\section*{Finite-size correction for vertical transitions with frozen ionic polarisation}

\subsection*{1. Question and conventions}

A charge $q$ sits in a periodic supercell whose ions were relaxed for another charge $q'$. The energy of the isolated charge in the infinite crystal is wanted:
\begin{equation}
E_{\rm iso}(q;q') = E_{\rm cell}(q;q') + E_{\rm cor}(q;q') .
\label{eq:def}
\end{equation}
The first argument is the charge present, the second the charge that shaped the ions.

\begin{itemize}
\item SI units. Charges $q,q'$ count elementary charges $e>0$; a hole has $q=+1$.
\item $\varepsilon_{\rm v}$ is the vacuum permittivity. $\varepsilon_0$ and $\varepsilon_\infty$ are relative constants: static (ions relaxed) and high-frequency (ions clamped), with $\varepsilon_0>\varepsilon_\infty>1$.
\item Fourier series in the cell of volume $\Omega=L^3$: $f(\mathbf r)=\sum_{\mathbf G} f_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r}$.
\end{itemize}

\subsection*{2. Premises}

\begin{enumerate}
\item The host is a homogeneous, isotropic, linear dielectric. Its response constants do not depend on wavelength.
\item The localised charge density is $\rho=q\,e\,n(\mathbf r)$ with $\int n\,d^3r=1$. The shape $n$ is a Gaussian of width $\sigma$, the same for every $q$. In differences between isolated and periodic system, $\sigma/L\to0$ is taken.
\item The cell is a cube of edge $L$. A uniform background neutralises it, and the cell average of the electrostatic potential is zero. For the isolated charge the potential vanishes at infinity.
\item The electrons adjust fully to each charge state. The ions relax for $q'$ and then stay fixed.
\item Cell and isolated system differ in their electrostatic and ionic polarisation energy alone; all other contributions cancel in $E_{\rm iso}-E_{\rm cell}$.
\end{enumerate}

\subsection*{3. Energy with the electrons eliminated}

Split the polarisation into two parts. $\mathbf P_{\rm ion}$ is produced by ionic displacements at zero macroscopic field. $\mathbf P_{\rm el}$ is induced by the field at clamped ions. The ionic part carries the bound charge
\begin{equation}
s=-\nabla\cdot\mathbf P_{\rm ion}.
\end{equation}
Let $\mathbf T$ be the longitudinal field with $\nabla\cdot\mathbf T=\rho+s$ (background included in $\rho$). Gauss's law gives $\varepsilon_{\rm v}\mathbf E=\mathbf T-\mathbf P_{\rm el}$. With electronic susceptibility $\chi=\varepsilon_\infty-1$, field energy plus electronic polarisation energy has the density
\begin{equation}
w=\frac{|\mathbf T-\mathbf P_{\rm el}|^2}{2\varepsilon_{\rm v}}+\frac{|\mathbf P_{\rm el}|^2}{2\varepsilon_{\rm v}\chi}.
\end{equation}
Minimising over $\mathbf P_{\rm el}$ gives $\mathbf P_{\rm el}=\chi\mathbf T/(1+\chi)$, which is $\mathbf P_{\rm el}=\chi\varepsilon_{\rm v}\mathbf E$. Inserting it,
\begin{equation}
w_{\min}=\frac{|\mathbf T|^2}{2\varepsilon_{\rm v}\varepsilon_\infty}.
\label{eq:wmin}
\end{equation}

The ionic restoring energy is quadratic, with density $K|\mathbf P_{\rm ion}|^2/(2\varepsilon_{\rm v})$ and a dimensionless stiffness $K>0$ still to be found. Transverse ionic polarisation has no bound charge and costs energy, so it is zero after relaxation. The uniform component is zero as well, because the mean field in the cell is zero.

For the remaining modes,
\begin{equation}
|\mathbf T_{\mathbf G}|^2=\frac{|\rho_{\mathbf G}+s_{\mathbf G}|^2}{G^2},
\qquad
|\mathbf P_{{\rm ion},\mathbf G}|^2=\frac{|s_{\mathbf G}|^2}{G^2}.
\end{equation}
Parseval's theorem then gives the energy per cell:
\begin{equation}
U=\frac{\Omega}{2\varepsilon_{\rm v}}\sum_{\mathbf G\neq0}\frac{1}{G^2}
\left[\frac{|\rho_{\mathbf G}+s_{\mathbf G}|^2}{\varepsilon_\infty}+K|s_{\mathbf G}|^2\right].
\label{eq:U}
\end{equation}

\subsection*{4. Ionic polarisation charge}

Relax the ions for $\rho'=q'e\,n$. Each mode is independent, and stationarity of (\ref{eq:U}) in $s_{\mathbf G}$ reads
\begin{equation}
\frac{\rho'_{\mathbf G}+s_{\mathbf G}}{\varepsilon_\infty}+K s_{\mathbf G}=0
\quad\Rightarrow\quad
s_{\mathbf G}=-\frac{\rho'_{\mathbf G}}{1+K\varepsilon_\infty}.
\label{eq:stat}
\end{equation}
The macroscopic field is proportional to $(\rho'_{\mathbf G}+s_{\mathbf G})/\varepsilon_\infty$. By definition of the static constant, it is also proportional to $\rho'_{\mathbf G}/\varepsilon_0$ with the same factor. Hence
\begin{equation}
\frac{1}{\varepsilon_0}=\frac{K}{1+K\varepsilon_\infty}
\quad\Rightarrow\quad
K=\frac{1}{\varepsilon_0-\varepsilon_\infty}.
\label{eq:K}
\end{equation}
$K$ is positive, so the stationary point is a minimum. With $1+K\varepsilon_\infty=\varepsilon_0/(\varepsilon_0-\varepsilon_\infty)$, equation (\ref{eq:stat}) becomes
\begin{equation}
s_{\mathbf G}=q_{\rm pol}\,e\,n_{\mathbf G},
\qquad
q_{\rm pol}=-q'\left(1-\frac{\varepsilon_\infty}{\varepsilon_0}\right).
\label{eq:qpol}
\end{equation}
The factor $q_{\rm pol}$ is the same for every mode. The frozen ions therefore act as a charge of shape $n$ and strength $q_{\rm pol}$, which the electrons screen with $\varepsilon_\infty$. A useful form is
\begin{equation}
q'+q_{\rm pol}=q'\,\frac{\varepsilon_\infty}{\varepsilon_0}.
\label{eq:sumq}
\end{equation}

\subsection*{5. Changing the charge at frozen ions}

Keep $s$ from (\ref{eq:qpol}) and replace $\rho'$ by $\rho=q\,e\,n$. Equation (\ref{eq:U}) factorises:
\begin{equation}
U_{\rm cell}(q;q')=S_{\rm cell}\left[\frac{(q+q_{\rm pol})^2}{\varepsilon_\infty}+\frac{q_{\rm pol}^2}{\varepsilon_0-\varepsilon_\infty}\right].
\label{eq:Uq}
\end{equation}
With $\tilde n(\mathbf k)=\int n\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, so that $n_{\mathbf G}=\tilde n(\mathbf G)/\Omega$,
\begin{equation}
S_{\rm cell}=\frac{e^2}{2\varepsilon_{\rm v}\Omega}\sum_{\mathbf G\neq0}\frac{|\tilde n(\mathbf G)|^2}{G^2}.
\end{equation}
For the isolated charge the Fourier series becomes a Fourier integral. The mode-by-mode argument is unchanged, so the bracket in (\ref{eq:Uq}) is the same and the prefactor is
\begin{equation}
S_{\rm iso}=\frac{e^2}{2\varepsilon_{\rm v}}\int\frac{d^3k}{(2\pi)^3}\frac{|\tilde n(\mathbf k)|^2}{k^2}.
\end{equation}
Put $\Delta S=S_{\rm iso}-S_{\rm cell}$ and define the correction for a charge $Q$ in a medium of constant $\varepsilon$:
\begin{equation}
E_{\rm m}(Q,\varepsilon)=\Delta S\,\frac{Q^2}{\varepsilon}.
\label{eq:Em}
\end{equation}
Then, by premise 5,
\begin{equation}
E_{\rm cor}(q;q')=E_{\rm m}(q+q_{\rm pol},\varepsilon_\infty)+\Delta S\,\frac{q_{\rm pol}^2}{\varepsilon_0-\varepsilon_\infty}.
\label{eq:pre}
\end{equation}

The last term is the ionic restoring part. Express it through $E_{\rm m}$. From (\ref{eq:qpol}),
\begin{equation}
\frac{q_{\rm pol}^2}{\varepsilon_0-\varepsilon_\infty}
=q'^2\,\frac{\varepsilon_0-\varepsilon_\infty}{\varepsilon_0^2}
=\frac{q'^2}{\varepsilon_0}-\frac{q'^2\varepsilon_\infty}{\varepsilon_0^2}
=\frac{q'^2}{\varepsilon_0}-\frac{(q'+q_{\rm pol})^2}{\varepsilon_\infty},
\end{equation}
where the last step uses (\ref{eq:sumq}). Insertion into (\ref{eq:pre}) gives the result:
\begin{equation}
\boxed{E_{\rm cor}(q;q')=E_{\rm m}(q',\varepsilon_0)-E_{\rm m}(q'+q_{\rm pol},\varepsilon_\infty)+E_{\rm m}(q+q_{\rm pol},\varepsilon_\infty)}
\label{eq:main}
\end{equation}

Limits:
\begin{itemize}
\item $q=q'$: the last two terms cancel, leaving $E_{\rm m}(q',\varepsilon_0)$, full static screening.
\item $q'=0$: $q_{\rm pol}=0$, leaving $E_{\rm m}(q,\varepsilon_\infty)$, electronic screening of a charge added to the unrelaxed host.
\item $q=0$, $q'\neq0$: the correction does not vanish. Equation (\ref{eq:pre}) gives
\begin{equation}
E_{\rm cor}(0;q')=\Delta S\,q'^2\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_0}\right).
\label{eq:neutral}
\end{equation}
The neutral state keeps the polarisation field of the frozen ions, and that field interacts with its periodic images.
\end{itemize}

\subsection*{6. The lattice constant in $E_{\rm m}$}

For the Gaussian, $|\tilde n(\mathbf k)|^2=e^{-k^2\sigma^2}$. Write
\begin{equation}
\frac{e^{-k^2\sigma^2}}{k^2}=\int_{\sigma^2}^{\infty}e^{-k^2t}\,dt,
\qquad
\int\frac{d^3k}{(2\pi)^3}\,e^{-k^2t}=(4\pi t)^{-3/2}.
\end{equation}
All terms are positive, so sums and integrals may be exchanged:
\begin{equation}
\Delta S=\frac{e^2}{2\varepsilon_{\rm v}}\int_{\sigma^2}^{\infty}\!dt
\left[(4\pi t)^{-3/2}-\frac1{L^3}\Big(\sum_{\mathbf G}e^{-G^2t}-1\Big)\right].
\end{equation}
The $-1$ removes $\mathbf G=0$. For the cube, $G^2=4\pi^2(n_1^2+n_2^2+n_3^2)/L^2$ with integer $n_i$. Substitute $u=4\pi t/L^2$ and define
\begin{equation}
\theta(u)=\sum_{n=-\infty}^{\infty}e^{-\pi n^2u}.
\end{equation}
The exponent is $G^2t=\pi(n_1^2+n_2^2+n_3^2)u$, so the lattice sum is $\theta^3$, and
\begin{equation}
\Delta S=\frac{e^2}{8\pi\varepsilon_{\rm v}L}\int_{4\pi\sigma^2/L^2}^{\infty}
\left[1+u^{-3/2}-\theta^3(u)\right]du .
\label{eq:DSu}
\end{equation}
Poisson summation gives $\theta(u)=u^{-1/2}\theta(1/u)$. For small $u$ the bracket is thus $1-u^{-3/2}[\theta^3(1/u)-1]$, which tends to 1. The integral converges at its lower end, and $\sigma/L\to0$ may be taken:
\begin{equation}
\Delta S=\frac{\alpha_{\rm M}e^2}{8\pi\varepsilon_{\rm v}L},
\qquad
E_{\rm m}(Q,\varepsilon)=\frac{\alpha_{\rm M}Q^2e^2}{8\pi\varepsilon_{\rm v}\varepsilon L}.
\label{eq:DS}
\end{equation}

To evaluate $\alpha_{\rm M}$, split the integral at $u=1$. In the lower part put $v=1/u$:
\begin{equation}
\int_0^1\!\left\{1-u^{-3/2}[\theta^3(1/u)-1]\right\}du
=1-\int_1^\infty v^{-1/2}[\theta^3(v)-1]\,dv .
\end{equation}
The upper part is
\begin{equation}
\int_1^\infty\!\left\{u^{-3/2}-[\theta^3(u)-1]\right\}du
=2-\int_1^\infty[\theta^3(u)-1]\,du .
\end{equation}
Together,
\begin{equation}
\alpha_{\rm M}=3-\int_1^\infty\left(1+u^{-1/2}\right)\left[\theta^3(u)-1\right]du .
\label{eq:alpha}
\end{equation}
For the simple cubic lattice this evaluates to $\alpha_{\rm M}=$ 2.83730.

\subsection*{7. Correction of the one-particle level}

Let the localised level have occupation $f$. Adding $df$ electrons lowers the charge, $dq=-df$. Janak's theorem, for a density functional whose energy is differentiable in $f$ and with orbitals relaxed at fixed ions, gives the level as
\begin{equation}
\epsilon=\frac{\partial E}{\partial f}=-\frac{\partial E(q;q')}{\partial q}.
\end{equation}
It holds in the cell and for the isolated charge, with the potential references of premise 3. The difference of the two is the level correction, $\epsilon_{\rm iso}=\epsilon_{\rm cell}+\epsilon_{\rm cor}$. In (\ref{eq:main}) $q$ enters the last term alone, because $q_{\rm pol}$ depends on $q'$. Since $E_{\rm m}$ is quadratic in the charge,
\begin{equation}
\boxed{\epsilon_{\rm cor}(q;q')=-\frac{2E_{\rm m}(q+q_{\rm pol},\varepsilon_\infty)}{q+q_{\rm pol}}}
\label{eq:level}
\end{equation}
At $q+q_{\rm pol}=0$ the quotient is read as its limit, zero.

\subsection*{8. Emission from a self-trapped hole}

Initial state: a hole, $q=1$, in ions relaxed for $q'=1$, plus an electron at the conduction-band edge. Final state: $q=0$ in the same ions. The electron is taken as delocalised, without attraction to the hole, and its energy $\epsilon_{\rm c}$ as that of the pristine crystal, free of finite-size error. The vertical photon energy is
\begin{equation}
h\nu=E(1;1)+\epsilon_{\rm c}-E(0;1).
\end{equation}
Its correction, to be added to the cell value, is
\begin{equation}
\Delta_{\rm em}=E_{\rm cor}(1;1)-E_{\rm cor}(0;1)
=E_{\rm m}(1+q_{\rm pol},\varepsilon_\infty)-E_{\rm m}(q_{\rm pol},\varepsilon_\infty).
\end{equation}
The first two terms of (\ref{eq:main}) have dropped out, since they depend on $q'$ alone. With $E_{\rm cor}(1;1)=\Delta S/\varepsilon_0$ and (\ref{eq:neutral}),
\begin{equation}
\Delta_{\rm em}=\Delta S\left(\frac{2}{\varepsilon_0}-\frac{1}{\varepsilon_\infty}\right).
\label{eq:em}
\end{equation}
The correction is negative when $\varepsilon_0>2\varepsilon_\infty$.

The level corrections lead to the same value. Because $\epsilon_{\rm cor}$ is linear in $q$, integrating $-\epsilon_{\rm cor}$ from $q=0$ to $q=1$ gives
\begin{equation}
\Delta_{\rm em}=-\tfrac12\left[\epsilon_{\rm cor}(0;1)+\epsilon_{\rm cor}(1;1)\right].
\label{eq:trap}
\end{equation}

\subsection*{9. Numerical illustration: $\beta$-Ga$_2$O$_3$}

Compiled values: $\varepsilon_0=$ 10.2 (along $a^*$, room temperature; Gopalan 2020) and $\varepsilon_\infty=$ 3.57 (isotropic value, temperature not stated; M. Schubert 2016). The model uses both as scalars, so the $a^*$ value stands for all directions. The cell is an assumed cube of edge $L=$ 12 \AA. The results below are those of this isotropic model.

\textbf{Polarisation charge.} Equation (\ref{eq:qpol}) with $q'=1$ gives $q_{\rm pol}=$ −0.650. The hole with its ionic polarisation acts as $1+q_{\rm pol}=$ 0.350.

\textbf{Energy scale.} Equation (\ref{eq:DS}) gives $\Delta S=$ 1.70 eV.

\textbf{Corrections} from (\ref{eq:main}) and (\ref{eq:level}), ions relaxed for $q'=1$:

\begin{center}
\begin{tabular}{lcc}
State & $E_{\rm cor}$ (eV) & $\epsilon_{\rm cor}$ (eV)\\
\hline
hole present, $q=1$ & 0.167 & −0.334\\
after emission, $q=0$ & 0.310 & 0.620
\end{tabular}
\end{center}

\textbf{Photon energy.} The difference of the two energy corrections is
\begin{center}
$\Delta_{\rm em}=$ −0.143 eV.
\end{center}
The photon energy from the cell must be lowered by this amount. Equation (\ref{eq:trap}) with the two level corrections reproduces it.

\textbf{What the neutral state contributes.} Setting the correction of the final state to zero because $q=0$ would leave 0.167 eV, a shift of the opposite sign. The frozen ionic polarisation thus decides the sign of the correction here.

The corrections of the initial and final states cross at $\varepsilon_0=2\varepsilon_\infty=$ 7.14, when $\varepsilon_0$ is varied at fixed $\varepsilon_\infty=$ 3.57 and $L=$ 12 \AA, with the ions relaxed for $q'=1$. Their difference, hole present minus after emission, is $\Delta_{\rm em}$: it is positive to the left of the crossing and negative to the right, where $\beta$-Ga$_2$O$_3$ lies.

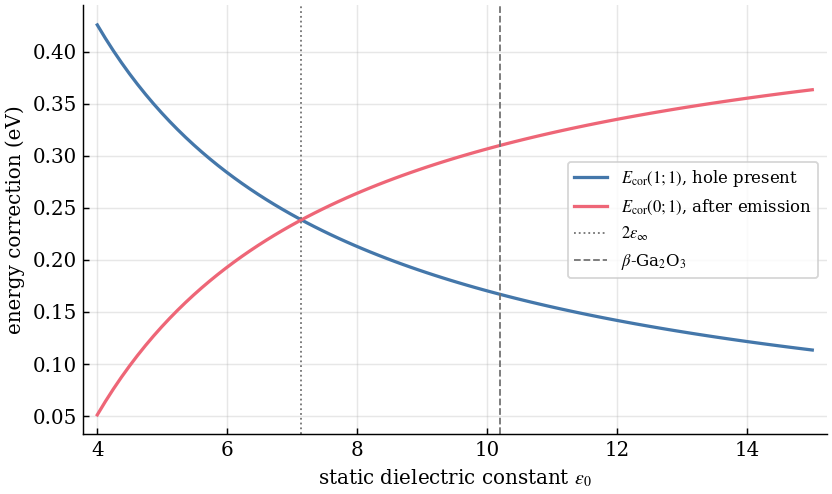

\textbf{Cell size.} $\Delta_{\rm em}$ scales as $1/L$. To bring its magnitude down to 50 meV in this model, the edge must grow to 34.3 \AA.